\section{Stability of time-reversible extended-Lagrangian integration}

\subsection{Premises and conventions}

The auxiliary electronic variable $P$ is a real symmetric density matrix in a finite, orthonormal, time-independent basis. The nuclei are first held fixed; a prescribed nuclear path is treated further below. Let $D$ be the density matrix towards which $P$ is drawn. With a fictitious mass $\mu>0$ and a frequency $\omega>0$, the electronic part of the extended Lagrangian is
\begin{equation}
\mathcal L_P=\frac{\mu}{2}\,\mathrm{Tr}\,\dot P^2-\frac{\mu\omega^2}{2}\,\mathrm{Tr}\,(D-P)^2 .
\label{eq:lag}
\end{equation}
For a converged $D$, which does not depend on $P$, the Euler--Lagrange equation is $\mu\ddot P=\mu\omega^2(D-P)$. The mass cancels. Replacing $\ddot P$ by the central second difference with time step $\delta t$ and setting $\kappa=\omega^2\delta t^2$ gives
\begin{equation}
P(n+1)=2P(n)-P(n-1)+\kappa\,\bigl(D(n)-P(n)\bigr).
\label{eq:verlet}
\end{equation}

The algorithm studied here keeps this recursion but replaces the converged density by the result of three self-consistent-field (SCF) cycles started from $P(n)$:
\begin{equation}
D(n)=D[P(n)],\qquad D[P]=\Phi(\Phi(\Phi(P))).
\label{eq:three}
\end{equation}
One application of $\Phi$ is one cycle: it builds the Fock matrix from its argument and returns the density matrix of the lowest orbitals. No information from earlier cycles or earlier time steps enters $\Phi$. Three further premises are used:
\begin{enumerate}
\item $\Phi$ has a fixed point $P_*=\Phi(P_*)$ and is twice continuously differentiable near it.
\item The Jacobian $J$ of $\Phi$ at $P_*$ is diagonalisable, with real eigenvalues $\lambda_k$ and eigenmatrices $V_k$.
\item The deviation $\delta(n)=P(n)-P_*$ is treated to first order.
\end{enumerate}
Stability means that every solution of the linearised recursion stays bounded for all $n\ge 0$.

\subsection{Reduction to scalar recursions}

Since $P_*$ is a fixed point of each cycle, the chain rule gives the Jacobian of $D[P]$ at $P_*$ as $J^3$. Hence
\begin{equation}
D[P_*+V_k\,c]=P_*+g_k V_k\,c+O(c^2),\qquad g_k=\lambda_k^3 .
\label{eq:g}
\end{equation}
The cube is an increasing function that maps the interval $(-1,1)$ onto itself, so $|g_k|<1$ holds if and only if $|\lambda_k|<1$.

Insert $\delta(n)=\sum_k c_k(n)V_k$ into Eq.~\eqref{eq:verlet}. The terms in $P_*$ cancel because $2P_*-P_*=P_*$ and $D[P_*]-P_*=0$. The matrices $V_k$ form a basis, so their coefficients can be compared separately. With the index $k$ dropped,
\begin{equation}
c(n+1)=(2-b)\,c(n)-c(n-1),\qquad b=\kappa(1-g).
\label{eq:scalar}
\end{equation}
The basis is finite, so $\delta(n)$ is bounded if and only if each coefficient is bounded.

\subsection{Roots and boundedness}

The trial solution $c(n)=z^n$ with $z\neq 0$ gives
\begin{equation}
z^2-(2-b)z+1=0,\qquad
z_\pm=\frac{2-b\pm\sqrt{b(b-4)}}{2},
\label{eq:char}
\end{equation}
because $(2-b)^2-4=b(b-4)$. The product of the roots is 1. All real values of $b$ fall into three cases.

\emph{Case $0<b<4$.} The discriminant is negative, and the roots are distinct complex conjugates. Their product is $|z_\pm|^2=1$, so both lie on the unit circle:
\begin{equation}
z_\pm=e^{\pm i\theta},\qquad \cos\theta=1-\frac b2,\qquad 0<\theta<\pi .
\label{eq:theta}
\end{equation}
The general solution, written with its two starting values, is
\begin{equation}
c(n)=\frac{c(1)\sin n\theta-c(0)\sin (n-1)\theta}{\sin\theta},
\label{eq:sol}
\end{equation}
which is bounded because $\sin\theta\neq 0$.

\emph{Case $b=0$ or $b=4$.} There is a double root, $z=1$ or $z=-1$ respectively. It lies on the unit circle, but the general solutions are $A+Bn$ and $(-1)^n(A+Bn)$. They grow linearly for $B\neq 0$.

\emph{Case $b<0$ or $b>4$.} The roots are real and distinct with product 1. Neither equals $\pm 1$, since $z=1$ requires $b=0$ and $z=-1$ requires $b=4$. One root therefore has modulus greater than 1, and the corresponding solution grows exponentially.

Both roots thus lie on the unit circle if and only if $0\le b\le 4$, whereas stability excludes the endpoints:
\begin{equation}
\text{all solutions bounded}\iff 0<\kappa(1-g)<4 .
\label{eq:crit}
\end{equation}

\subsection{Size of the bounded oscillation}

In the stable case the quadratic form
\begin{equation}
Q=c(n+1)^2-2\cos\theta\,c(n+1)c(n)+c(n)^2
\label{eq:q}
\end{equation}
does not depend on $n$. To see this, use $c(n+1)-2\cos\theta\,c(n)=-c(n-1)$ in the first two terms, which gives $Q=c(n)^2-c(n+1)c(n-1)$. The form with $n$ lowered by one reduces to the same expression through $c(n-1)-2\cos\theta\,c(n)=-c(n+1)$.

Completing the square gives $Q=[c(n+1)-\cos\theta\,c(n)]^2+\sin^2\theta\,c(n)^2$, and therefore $|c(n)|\le\sqrt Q/\sin\theta$. For the start $c(1)=c(0)$ one has $Q=2(1-\cos\theta)c(0)^2=b\,c(0)^2$. Since $\sin^2\theta=b(1-b/4)$,
\begin{equation}
|c(n)|\le\frac{|c(0)|}{\sqrt{1-b/4}} .
\label{eq:bound}
\end{equation}

\subsection{A coupling that serves every contractive response}

Require Eq.~\eqref{eq:crit} for every $g$ with $|g|<1$. If $0<\kappa\le 2$, then $0<1-g<2$ gives $0<\kappa(1-g)<2\kappa\le 4$, and the requirement is met. If $\kappa\le 0$, then $b\le 0$ and it fails. If $\kappa>2$, the value $g=1-4/\kappa$ lies in $(-1,1)$ and gives $b=4$, so it fails again. Hence
\begin{equation}
\text{stability for every } g\in(-1,1)\iff 0<\kappa\le 2 .
\label{eq:kappa}
\end{equation}
The endpoint $\kappa=2$ is included because $g=-1$ is excluded. For one given finite spectrum with all $g_k<1$ and smallest member $g_{\min}$, the condition is
\begin{equation}
0<\kappa<\kappa_{\mathrm c}=\frac{4}{1-g_{\min}} .
\label{eq:kc}
\end{equation}

At $\kappa=2$ the terms in $P(n)$ cancel in Eq.~\eqref{eq:verlet}:
\begin{equation}
P(n+1)=2D(n)-P(n-1),\qquad \cos\theta=g=\lambda^3 .
\label{eq:two}
\end{equation}

\subsection{Time reversal and moving nuclei}

Solving Eq.~\eqref{eq:verlet} for $P(n-1)$ gives the same formula with $P(n+1)$ and $P(n-1)$ exchanged, because $D(n)$ depends on $P(n)$ and the nuclear positions at step $n$ alone. In exact arithmetic the reversed recursion retraces the sequence, also without linearisation. In Eq.~\eqref{eq:char} this symmetry appears as the pairing of each root $z$ with $1/z$. A deviation therefore cannot be damped in every solution, and a stable mode oscillates undamped.

Now let the nuclei follow a prescribed path, with fixed point $P_*(n)$ at step $n$, and let $J$ be the same at all steps. To first order, $D(n)=P_*(n)+J^3[P(n)-P_*(n)]$. For two electronic trajectories on this path, $P_*(n)$ drops out of their difference, whose components obey Eq.~\eqref{eq:scalar}. Under these premises, criterion \eqref{eq:crit} also decides whether two such trajectories stay within a bounded distance of each other.

\subsection{Illustration: Hartree--Fock H$_2$O with three cycles per step}

Consider a model of an isolated H$_2$O molecule at fixed geometry in the Hartree--Fock approximation. Its single-cycle response eigenvalues are assumed to extend from $\lambda_1=-0.8$ to $\lambda_2=0.4$, with all others in between. The results below belong to this model spectrum. Since $b=\kappa(1-\lambda^3)$ decreases with $\lambda$ for $\kappa>0$, the two extremes decide the stability of all modes. For $\kappa=2$, Eqs.~\eqref{eq:g}, \eqref{eq:scalar} and \eqref{eq:theta} give

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ & $g=\lambda^3$ & $b$ & $\theta$ (degrees) & $2\pi/\theta$ (steps)\\
\hline
$-0.8$ & $-0.512$ & $3.02$ & $121$ & $2.98$\\
$0.4$ & $0.0640$ & $1.87$ & $86.3$ & $4.17$\\
\hline
\end{tabular}
\end{center}

Both values of $b$ lie between 0 and 4, so every mode is stable. For the start $c(1)=c(0)$ in the mode $\lambda_1$, Eq.~\eqref{eq:sol} gives $c(8)/c(0)=-2.01$, within the bound $2.02$ from Eq.~\eqref{eq:bound}.

The limit for this spectrum follows from Eq.~\eqref{eq:kc} as $\kappa_{\mathrm c}=2.65$. With one cycle per step, $g=\lambda$ would lower it to $2.22$. The choice $\kappa=3$ exceeds the three-cycle limit: the mode $\lambda_1$ then has $b=4.54$ and the real root $z_-=-2.05$. With $z_+=1/z_-$ and the same start,
\begin{equation}
\frac{c(n)}{c(0)}=\frac{(1-z_+)z_-^n-(1-z_-)z_+^n}{z_--z_+},
\label{eq:grow}
\end{equation}
which gives $c(8)/c(0)=-295$ after eight steps, for a starting deviation small enough that the linearised recursion applies throughout. The mode $\lambda_2$ has $b=2.81$ at $\kappa=3$ and remains bounded. The instability thus comes from the negative end of the response spectrum, and the choice $\kappa=2$ removes it.

Setting $b=4$ in the criterion \eqref{eq:crit} gives the upper limit $\kappa=4/(1-g)$ for a single mode, plotted here against $\lambda$ for three cycles per step ($g=\lambda^3$) and for one ($g=\lambda$); a mode is stable at positive $\kappa$ below the curve. At $\lambda_1=-0.8$ the line $\kappa=3$ lies above both limits and $\kappa=2$ below them. Both curves come down to $\kappa=2$ only at $\lambda=-1$, and between there and $\lambda=0$ three cycles allow the larger coupling.

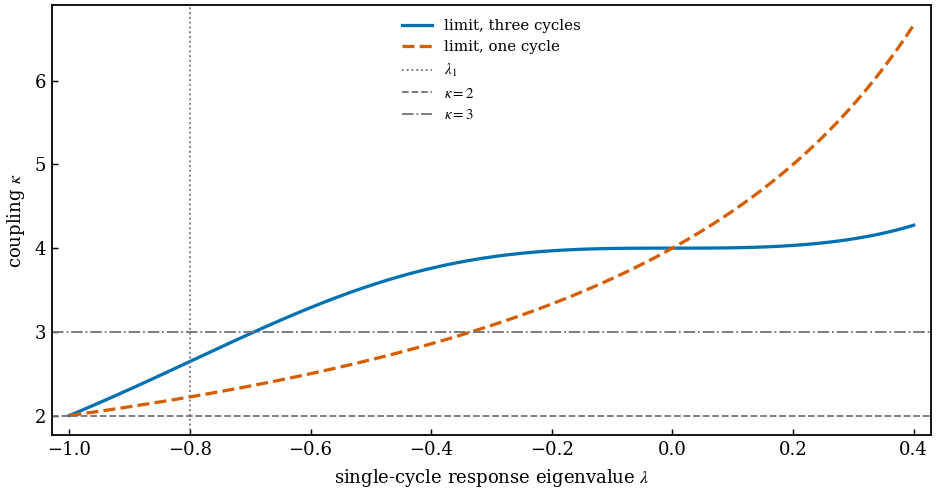

